# Lateral screening length between gate and back plane

A disturbance at the edge of a gate, such as the drain field in the off state, reaches some distance sideways beneath the gate. In a stack of two depleted layers between two conducting planes, the slowest part of it decays as $e^{-x/\lambda}$, where $\lambda$ is the largest solution of

$$\varepsilon_1\cot\frac{t_1}{\lambda}+\varepsilon_2\cot\frac{t_2}{\lambda}=0 .$$

Here $t_1,\varepsilon_1$ are the thickness and relative permittivity of the AlGaN barrier, and $t_2,\varepsilon_2$ those of the GaN channel layer. This page derives the condition twice: first from the transverse modes of the stack, then from the response to a line charge.

## Model and conventions

- The coordinate $y$ points down from the gate at $y=0$. The AlGaN/GaN interface is at $y=t_1$ and the back plane at $y=d=t_1+t_2$.
- The coordinate $x$ is lateral. Gate and back plane both cover $x>0$, and nothing varies along the gate width.
- Each plane is an equipotential. Each layer has a uniform scalar permittivity.
- The electron gas is depleted for $x>0$. The remaining charge, including the polarisation charge at the interface, is fixed and uniform in $x$.

Fixed charge and plane voltages together produce a potential $\phi_0(y)$ that does not depend on $x$. Let $\phi(x,y)$ be the total potential minus $\phi_0(y)$. The fixed charge drops out of its equations:

$$\partial_x^2\phi+\partial_y^2\phi=0\ \text{ in each layer},\qquad \phi(x,0)=\phi(x,d)=0,$$

with $\phi$ and $\varepsilon\,\partial_y\phi$ continuous at $y=t_1$. We write $k=1/\lambda$, $t_{\max}=\max(t_1,t_2)$ and

$$F(k)=\varepsilon_1\cot(kt_1)+\varepsilon_2\cot(kt_2).$$

## Derivation 1: transverse modes

**Step 1: separate the variables.** Insert $\phi=f(y)\,e^{-kx}$. In each layer this gives $f''=-k^2f$. With the interface conditions, the two layers combine into

$$-(\varepsilon f')'=k^2\varepsilon f,\qquad f(0)=f(d)=0 .$$

Multiply by $f^*$ and integrate over the stack. The boundary terms vanish, so

$$\int_0^d\varepsilon|f'|^2\,dy=k^2\int_0^d\varepsilon|f|^2\,dy .$$

Both integrals are positive for a nonzero $f$, because a constant $f$ would have to be zero. Hence $k^2$ is real and positive, and we take $k>0$ for decay towards larger $x$.

**Step 2: show that the modes describe any disturbance.** This is a regular Sturm–Liouville problem with positive, piecewise constant coefficients. Its eigenfunctions $f_n$ are complete and can be normalised by $\int_0^d\varepsilon f_mf_n\,dy=\delta_{mn}$. Define the amplitude

$$a_n(x)=\int_0^d\varepsilon f_n\phi\,dy .$$

Differentiate twice, use Laplace's equation, and integrate by parts twice in each layer:

$$a_n''=-\int_0^d f_n\,\partial_y(\varepsilon\,\partial_y\phi)\,dy=-\int_0^d(\varepsilon f_n')'\phi\,dy=k_n^2a_n .$$

The terms at the planes vanish because $f_n$ and $\phi$ are zero there. The terms at the interface cancel because $f_n$, $\phi$, $\varepsilon f_n'$ and $\varepsilon\,\partial_y\phi$ are continuous. A bounded potential excludes the growing solution, so $a_n(x)=c_ne^{-k_nx}$ and

$$\phi(x,y)=\sum_n c_n f_n(y)\,e^{-k_nx}.$$

The smallest $k_n$ therefore gives the slowest decay.

**Step 3: match at the interface.** The solutions that vanish at the planes are

$$f=A\sin(ky)\ \text{ in AlGaN},\qquad f=B\sin\big(k(d-y)\big)\ \text{ in GaN}.$$

Continuity of $f$ and of $\varepsilon f'$ at $y=t_1$ requires

$$A\sin(kt_1)=B\sin(kt_2),\qquad \varepsilon_1A\cos(kt_1)=-\varepsilon_2B\cos(kt_2).$$

The minus sign comes from differentiating $d-y$. A nonzero pair $(A,B)$ exists when the determinant vanishes:

$$\varepsilon_1\cos(kt_1)\sin(kt_2)+\varepsilon_2\sin(kt_1)\cos(kt_2)=0 .$$

**Step 4: find the smallest root.** For $0<k<\pi/t_{\max}$ both sines are positive. Dividing by their product turns the determinant condition into $F(k)=0$, with no root lost or added in this interval. The derivative is

$$F'(k)=-\frac{\varepsilon_1t_1}{\sin^2(kt_1)}-\frac{\varepsilon_2t_2}{\sin^2(kt_2)}<0 .$$

At the lower end $F\to+\infty$. At the upper end the cotangent of the thicker layer drives $F\to-\infty$; for equal thicknesses both cotangents do so. There is thus one root $k_1$ in the interval, and it is the smallest of all $k_n$. Its inverse $\lambda=1/k_1$ is the largest solution of the stated condition. $\blacksquare$

## Derivation 2: response to a line charge

**Step 1: charge the interface.** Let both planes now extend over all $x$. Place a line charge $\Lambda$, in charge per unit gate width, at $x=0$, $y=t_1$. Its sheet density is

$$\sigma(x)=\Lambda\,\delta(x)=\frac{\Lambda}{2\pi}\int_{-\infty}^{\infty}e^{iqx}\,dq .$$

For a single wave $e^{iqx}$ with interface potential $u$, the solutions that vanish at the planes are

$$u\,\frac{\sinh(qy)}{\sinh(qt_1)}\ \text{ in AlGaN},\qquad u\,\frac{\sinh\big(q(d-y)\big)}{\sinh(qt_2)}\ \text{ in GaN}.$$

Gauss's law at the interface reads $\varepsilon_0\big(\varepsilon_1\partial_y\phi|_{t_1^-}-\varepsilon_2\partial_y\phi|_{t_1^+}\big)=\sigma$. For a wave of charge amplitude $\Lambda$ it gives

$$u(q)=\frac{\Lambda}{\varepsilon_0D(q)},\qquad D(q)=q\,\big[\varepsilon_1\coth(qt_1)+\varepsilon_2\coth(qt_2)\big].$$

The interface potential is therefore

$$\phi(x,t_1)=\frac{\Lambda}{2\pi\varepsilon_0}\int_{-\infty}^{\infty}\frac{e^{iqx}}{D(q)}\,dq .$$

At $q=0$ the integrand is finite, since $D(0)=\varepsilon_1/t_1+\varepsilon_2/t_2$.

**Step 2: locate the zeros of $D$.** Use the partial-fraction series

$$q\coth(qt)=\frac1t+\frac2t\sum_{n=1}^{\infty}\frac{q^2}{q^2+p_n^2},\qquad p_n=\frac{n\pi}{t}.$$

With $s=q^2$, each term obeys

$$\operatorname{Im}\frac{s}{s+p_n^2}=\frac{p_n^2\operatorname{Im}s}{|s+p_n^2|^2}.$$

If $s$ is not real, all these imaginary parts have the same sign and $D$ cannot vanish. If $s\ge0$, then $D>0$. Every zero therefore has $s<0$, which means $q=\pm ik$ with real $k>0$. Since $\coth(ikt)=-i\cot(kt)$,

$$D(ik)=k\,\big[\varepsilon_1\cot(kt_1)+\varepsilon_2\cot(kt_2)\big]=kF(k).$$

Each series term grows with $s$ between its poles, because its derivative is $p_n^2/(s+p_n^2)^2>0$. As $k$ rises, $s=-k^2$ falls. So $D(ik)$ falls steadily from $D(0)>0$ at $k=0$ to $-\infty$ at $k=\pi/t_{\max}$, its first pole. It crosses zero once on the way, at a simple zero $k_1$.

**Step 3: read off the decay.** For $x>0$, raise the integration path from the real axis to $\operatorname{Im}q=\kappa$, with $k_1<\kappa<\pi/t_{\max}$. The vertical ends contribute nothing, because $1/D$ falls as $1/|q|$ far from the imaginary axis. The path crosses one pole of $1/D$, at $q=ik_1$. From $D(ik)=kF(k)$ and $F(k_1)=0$,

$$\left.\frac{dD}{dq}\right|_{ik_1}=\frac{k_1F'(k_1)}{i}.$$

The factor $2\pi i$ times the residue then gives

$$\phi(x,t_1)=\frac{\Lambda}{\varepsilon_0}\,\frac{e^{-k_1x}}{k_1\left[\dfrac{\varepsilon_1t_1}{\sin^2(k_1t_1)}+\dfrac{\varepsilon_2t_2}{\sin^2(k_1t_2)}\right]}+R(x).$$

The remainder $R$ is the integral along the raised path. It carries a factor $e^{-\kappa x}$, and one integration by parts bounds it by a constant times $e^{-\kappa x}/x$. Since $\kappa>k_1$, the first term dominates as $x\to\infty$. Its coefficient is nonzero, so the line charge does excite this mode.

**Step 4: exclude a slower mode.** Consider any charge-free mode $f(y)e^{-kx}$.

- If $f(t_1)\ne0$, Gauss's law with $\sigma=0$ and $q=ik$ requires $D(ik)=0$, hence $k\ge k_1$.
- If $f(t_1)=0$, a layer in which $f$ is nonzero has a sine that vanishes at both of its faces. This requires $k\ge\pi/t_{\max}>k_1$.

The slowest mode thus has $\lambda=1/k_1$, where $k_1$ is the smallest positive root of $F$. $\blacksquare$

## Consequences and a worked stack

**Equal permittivities.** The condition becomes $\sin(kd)=0$, so $\lambda=d/\pi$.

**Equal thicknesses.** With $t_1=t_2=t$, the condition becomes $\cot(kt)=0$, so $\lambda=2t/\pi$ for any permittivities.

**Effect of contrast.** At $k=\pi/d$ the two cotangents are opposite, and

$$F(\pi/d)=(\varepsilon_1-\varepsilon_2)\cot\frac{\pi t_1}{d}.$$

For $t_1<t_2$ and $\varepsilon_1<\varepsilon_2$ this is negative. Since $F$ decreases, its root lies below $\pi/d$, and $\lambda>d/\pi$. A higher permittivity in the thicker layer lengthens the reach.

**Numbers.** Take a model barrier of thickness 20 nm with an assumed relative permittivity of 10. For GaN we use the compiled static value along the $c$ axis, 10.4 at 300 K (Ioffe Institute). The model assumes that the $c$ axis is normal to the planes and that the same value holds laterally. The last column is the distance over which the slowest mode falls to 1 percent of its starting amplitude.

| GaN thickness (nm) | $d/\pi$ (nm) | $\lambda$ (nm) | distance (nm) |
|---|---|---|---|
| 30 | 15.92 | 15.97 | 73.6 |
| 60 | 25.46 | 25.62 | 118 |
| 120 | 44.56 | 44.78 | 206 |

To solve for $\lambda$ yourself when $t_2>t_1$, search for $kt_2$ between $\pi/2$ and $\pi$. At the lower end $F>0$, and at the upper end $F\to-\infty$, so the interval brackets the wanted root.

The plot below shows $\lambda$ against the GaN thickness for the model barrier and for two assumed comparison values of its permittivity, 4 and 25, with $t_1$ = 20 nm and $\varepsilon_2$ = 10.4 held fixed. All curves start from the same point at equal thicknesses. For thicker GaN, the model barrier stays close to $d/\pi$, while the lower barrier permittivity gives a longer reach and the higher one a shorter reach.

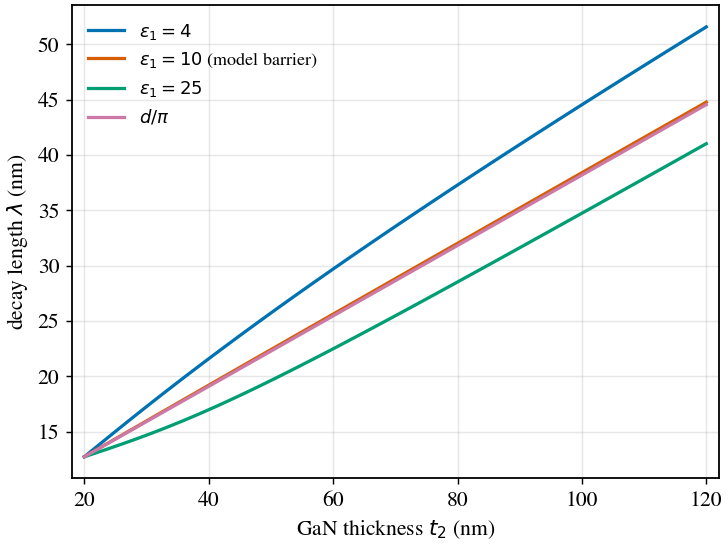

## What each route assumes

Both routes use the model stated at the top: electrostatics, equipotential planes, flat uniform layers with scalar permittivities, and no charge that responds to $\phi$ in the region of decay. Neither needs one layer to be thin or the permittivities to be close.

**Derivation 1** further assumes a bounded potential for $x>0$ and uses the completeness theorem for regular Sturm–Liouville problems. In return, the source at $x\le0$ can have any shape. Its details enter through the coefficients $c_n$. If a particular source has $c_1=0$, its potential decays faster than $e^{-x/\lambda}$.

**Derivation 2** assumes planes that extend in both directions and a specific source, a line charge at the interface. It needs no completeness theorem. It uses the partial-fraction series of $\coth$ and Cauchy's residue theorem instead. In return, it gives the amplitude of the slowest mode as well as its decay length.